When a partial-wave basis stops at electron angular momentum $L$, the error it leaves is governed by how the pair function behaves where the two electrons meet. Let that function start at degree $m$ in the interelectronic vector. High partial waves $l$ act only in a layer around $r_1=r_2$ whose width shrinks as $1/(l+\tfrac12)$, and the function enters the second-order energy $E_2$ twice. The increments therefore fall as $(l+\tfrac12)^{-4-2m}$, and their sum beyond $L$ as $(L+1)^{-(3+2m)}$. The lines below are these summed leading laws for the 1s2s pair of a nonrelativistic helium-like ion, with $m=0$ for the singlet and $m=1$ for the triplet. Each partial wave is taken as radially complete, and $E_2$ is the term of order $Z^0$ in the $1/Z$ expansion.

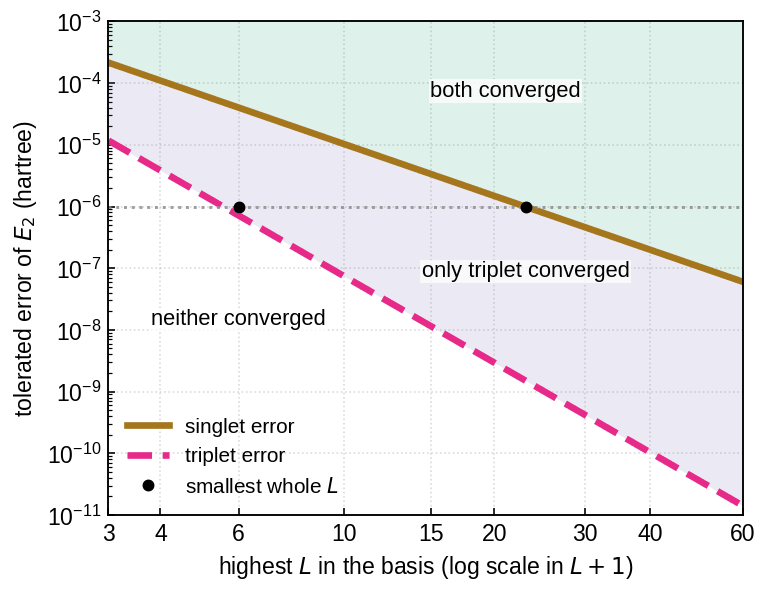

The dots on the dotted line give the bases that suffice for a microhartree. Now ask for an error a hundred times smaller. Slide down two decades and find the dashed line again: it is still well inside the frame. The solid line has left through the right-hand edge, but its exponent carries you on. Take $L$ at the right-hand dot, add one, multiply by $100^{1/3}\approx4.64$ and subtract one: the singlet needs $L\approx110$. For the triplet the factor is only $100^{1/5}\approx2.51$, which you can check between the two crossings of the dashed line, provided that you scale $L+1$ and not $L$.

Now apply the rule to the 2p3p $^1P$ state of even parity. Its spatial function is symmetric under exchange, yet parity forbids any amplitude at coalescence, and the expansion starts at $m=2$. On these axes its line would have slope $-7$, and two further decimal places would cost a factor $100^{1/7}\approx1.93$ in $L+1$. The exponent does not fix the line's height; one truncation error, calculated at large enough $L$, does.